## Charge-potential formula for the core-level shift in a zincblende crystal

### Premises and conventions

Two crystals with the same nuclear positions are compared. In the first, every atom is neutral. In the second, a charge $-qe$ of valence electrons has been moved from each cation to an anion, so that the ions carry charges $+qe$ and $-qe$, with $e>0$ and $q>0$. The nearest cation–anion distance is $d$. The following premises are used.

1. **Initial state.** The binding energy of a core electron is $E_B=-\varepsilon_c$, where $\varepsilon_c$ is its orbital energy before emission. The core orbitals are the same in both crystals, and the transferred charge acts on them through its classical electrostatic potential alone.
2. **Valence shells.** The charge removed from a cation comes from a thin spherical shell of radius $r$ about its nucleus. The charge added to an anion sits on a thin spherical shell of radius $r_A$. The rest of the charge density is unchanged.
3. **Compact core.** The core density lies within a radius $r_c$ of the cation nucleus, with $r_c<r$ and $r_c+\max(r,r_A)<d$. The core region is therefore inside the cation's own shell and outside the shells of all other ions.
4. **Average over the core shell.** For a 3d level, $E_B$ is the mean over the five 3d orbitals. By Unsöld's theorem their mean density $n_c(\mathbf s)$ is spherical; it is normalised to one.
5. **Energy zero.** The potential of an infinite periodic crystal is fixed up to a constant. The constant is chosen so that the potential of the lattice of point charges $\pm qe$ has zero average over the unit cell. Replacing the points by shells then changes the potential inside the shells alone. Orbital energies in both crystals are counted from this zero.

If binding energies are instead counted from the Fermi level, $E_B^F=E_F-\varepsilon_c$, and the shift becomes $\Delta E_B^F=\Delta E_B+\Delta E_F$, with $E_F$ measured from the zero of premise 5.

### Step 1: the shift as an averaged potential

Let $\Delta\Phi(\mathbf s)$ be the potential of the transferred charge at position $\mathbf s$ relative to the cation nucleus. An electron has charge $-e$, so with unchanged orbitals

$$
\Delta\varepsilon_c=-e\int n_c(\mathbf s)\,\Delta\Phi(\mathbf s)\,d^3s ,
\qquad
\Delta E_B=+e\int n_c(\mathbf s)\,\Delta\Phi(\mathbf s)\,d^3s .
$$

A more positive potential at the core raises the binding energy. The potential is the sum of a part from the cation's own shell and a part from all other ions, $\Delta\Phi=\Phi_{\rm own}+\Phi_{\rm lat}$.

### Step 2: the cation's own shell

Removing electrons of total charge $-qe$ from the shell is equivalent to adding a charge $+qe$ to it. At distance $s<r$ from the centre, with $w$ the cosine of the polar angle,

$$
\Phi_{\rm own}(s)=\frac{qe}{4\pi\varepsilon_0}\,\frac12\int_{-1}^{1}\frac{dw}{\sqrt{r^2+s^2-2rsw}}
=\frac{qe}{4\pi\varepsilon_0}\,\frac{(r+s)-(r-s)}{2rs}
=\frac{qe}{4\pi\varepsilon_0\,r}.
$$

This is constant over the core region. Since $n_c$ is normalised, the own shell contributes

$$
\Delta E_{\rm free}=\frac{q e^2}{4\pi\varepsilon_0\,r}.
$$

This is also the shift of an isolated ion with the same shell radius, with its potential set to zero at infinity.

### Step 3: all other ions

By premise 3, the core region contains no transferred charge belonging to other ions. There $\Phi_{\rm lat}$ obeys Laplace's equation, so its average over any sphere centred on the nucleus equals its value at the nucleus. Integration over the spherical density $n_c$ therefore gives $\Phi_{\rm lat}(0)$.

The nucleus lies outside every other ion's shell, and each of these shells acts there as a point charge at its centre. Let $s_j=+1$ for cations and $s_j=-1$ for anions, at distances $R_j$. The Madelung constant $A$, referred to the nearest distance $d$, is defined by

$$
\sum_{j\neq0}\frac{s_j}{R_j}=-\frac{A}{d},
$$

where the sum stands for the potential with the zero of premise 5. Hence

$$
\Phi_{\rm lat}(0)=-\frac{qe}{4\pi\varepsilon_0}\frac{A}{d},
\qquad
\Delta E_{\rm lat}=-\frac{qe^2}{4\pi\varepsilon_0}\frac{A}{d}.
$$

### Step 4: the Madelung constant of zincblende

**Gaussian form of the sum.** Let $a$ be the cubic lattice constant and measure lengths in units of $a/4$, writing $\rho_j=4R_j/a$. The nearest distance is then $\sqrt3$. For any $\eta>0$,

$$
\frac1\rho=\frac{2}{\sqrt\pi}\int_0^\infty e^{-\rho^2u^2}du
=\frac{\operatorname{erfc}(\eta\rho)}{\rho}+\frac{\operatorname{erf}(\eta\rho)}{\rho}.
$$

The first part is short-ranged and its lattice sum converges absolutely. Its cell average vanishes because the charges in a cell add to zero. The second part is the potential of Gaussian charges, and by premise 5 its cell average vanishes too. Its Fourier components at reciprocal vectors $\mathbf K\neq0$ are proportional to $e^{-K^2/4\eta^2}/K^2$, so it tends to zero as $\eta\to0$. The central ion's own Gaussian, which has to be taken out, contributes $2\eta/\sqrt\pi$ at its centre and also tends to zero. What remains is

$$
-\frac{A}{\sqrt3}=\lim_{\eta\to0}\sum_{j\ne0}s_j\frac{\operatorname{erfc}(\eta\rho_j)}{\rho_j}
=\frac{2}{\sqrt\pi}\int_0^\infty\left[G(u)-1\right]du,
\qquad G(u)=\sum_j s_j e^{-\rho_j^2u^2},
$$

where $G$ includes the central ion and the $-1$ removes it.

**Evaluation of $G$.** Cations sit at $(2n_1,2n_2,2n_3)$ with $n_1+n_2+n_3$ even, a condition imposed by the factor $\tfrac12[1+(-1)^{n_1+n_2+n_3}]$. Anions are displaced from them by $(1,1,1)$. They occupy the triples of odd integers whose sum leaves remainder 3 on division by 4. Inversion maps these onto the odd triples with remainder 1, so the anions contribute half the sum over all odd triples. Therefore

$$
G(u)=\tfrac12\left[\alpha(u)^3+\beta(u)^3-\gamma(u)^3\right],
$$

$$
\alpha=\sum_n e^{-4n^2u^2},\qquad
\beta=\sum_n(-1)^ne^{-4n^2u^2},\qquad
\gamma=\sum_n e^{-(2n+1)^2u^2},
$$

with $n$ running over all integers.

**Behaviour at small argument.** Poisson's summation formula gives

$$
\alpha(1/u)=\frac{\sqrt\pi\,u}{2}\sum_n e^{-\pi^2n^2u^2/4},\qquad
\beta(1/u)=\frac{\sqrt\pi\,u}{2}\sum_n e^{-\pi^2(2n+1)^2u^2/16},
$$

$$
\gamma(1/u)=\frac{\sqrt\pi\,u}{2}\sum_n(-1)^n e^{-\pi^2n^2u^2/4}.
$$

The $n=0$ terms cancel in $\alpha^3-\gamma^3$, so $G(1/u)$ falls off as a Gaussian times a power of $u$. The integral for $A$ thus converges at its lower end. At its upper end, $1-G(u)$ decays as $4e^{-3u^2}$, the contribution of the four nearest neighbours.

**Result for $A$.** Substituting $u\to1/u$ on the interval from 0 to 1 gives

$$
A=2\sqrt{\frac3\pi}\left\{1+\int_1^\infty\left[1-G(u)-\frac{G(1/u)}{u^2}\right]du\right\}.
$$

Numerical integration yields $A=$ 1.6381.

### Result

Adding the contributions of Steps 2 and 3 gives the charge-potential formula

$$
\boxed{\;\Delta E_B=q\,\frac{e^2}{4\pi\varepsilon_0}\left(\frac1r-\frac Ad\right)\;}
$$

for the cation core level, relative to the crystal of neutral atoms.

The lattice term has the opposite sign to the free-ion term. The fraction of the free-ion shift that it cancels is

$$
\chi=\frac{-\Delta E_{\rm lat}}{\Delta E_{\rm free}}=\frac{Ar}{d},
\qquad
\Delta E_B=(1-\chi)\,\Delta E_{\rm free}.
$$

The binding energy rises on loss of valence charge if $r<d/A$ and falls if $r>d/A$. The cancelled fraction does not depend on $q$: at fixed $r$ and $d$, a smaller charge transfer reduces both terms in the same proportion.

Cancellation also amplifies the dependence on the shell radius. Differentiating at fixed $q$ and $d$,

$$
\frac{r}{\Delta E_B}\frac{\partial \Delta E_B}{\partial r}
=\frac{-1/r}{1/r-A/d}=-\frac{1}{1-\chi}.
$$

For $0<\chi<1$, a small relative change of $r$ therefore produces a larger relative change of the shift, with opposite sign.

### Numerical illustration: a Ga 3d level in a model of GaAs

Consider a model zincblende crystal with Ga on the cation sites and As on the anion sites. All its parameters are assumed:

- charge transfer $q=$ 0.2
- nearest distance $d=$ 0.25 nm
- cation valence-shell radius $r=$ 0.12 nm
- anion valence-shell radius $r_A=$ 0.13 nm
- 3d core radius $r_c=$ 0.05 nm

These values satisfy premise 3, since $r_c<r$ and $r_c+r_A=$ 0.180 nm is less than $d$, while $r<r_A$.

With $e^2/(4\pi\varepsilon_0)=$ 1.440 eV nm, the contributions are:

| Contribution | Shift of the 3d binding energy (eV) |
|---|---:|
| Own valence shell, $\Delta E_{\rm free}$ | 2.40 |
| All other ions, $\Delta E_{\rm lat}$ | −1.89 |
| Sum, $\Delta E_B$ | 0.513 |

The cancelled fraction is $\chi=$ 0.786, more than half of the free-ion shift. The logarithmic derivative with respect to $r$ is −4.68. In this model, the initial-state binding energy of the Ga 3d level is thus 0.513 eV higher than in the crystal of neutral atoms, on the energy scale of premise 5.

The free-ion shift $\Delta E_{\rm free}$ is compared with the full shift $\Delta E_B$ as the cation shell radius $r$ varies, with $q=$ 0.2 and $d=$ 0.25 nm held fixed. The lattice term lowers the curve by the same 1.89 eV at every radius. The full shift therefore changes sign at $r=d/A=$ 0.153 nm, while the free-ion shift stays positive.

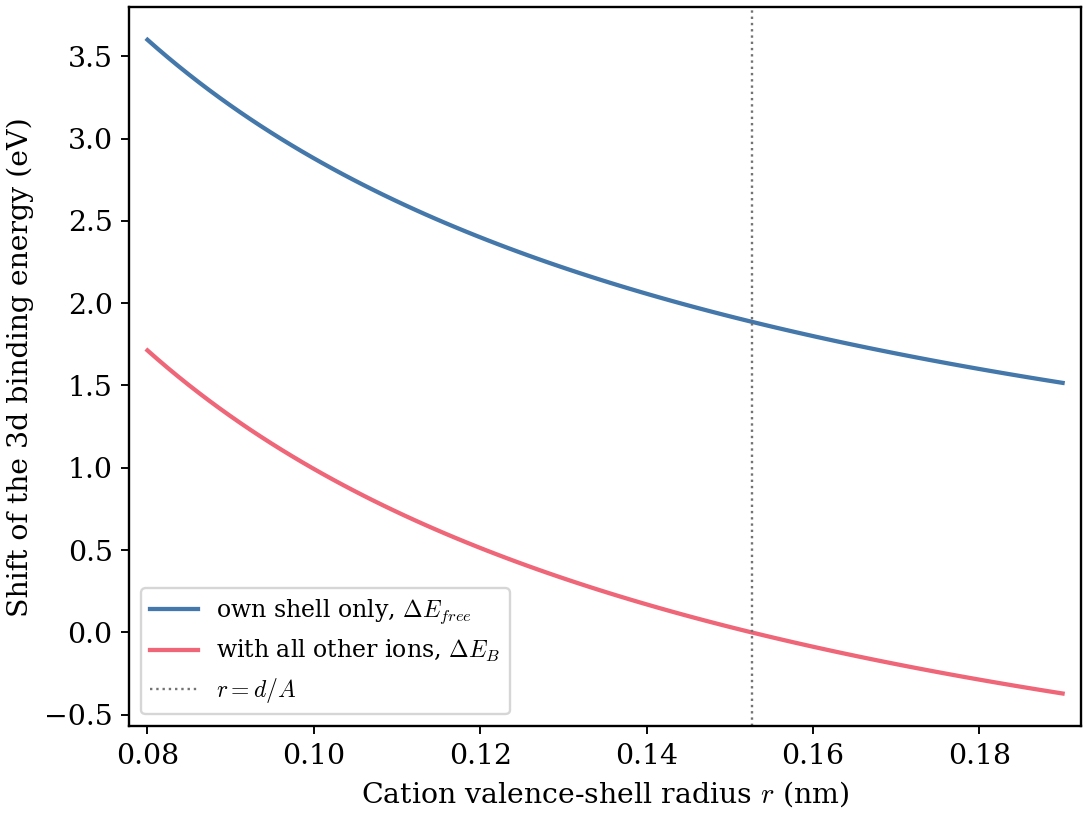

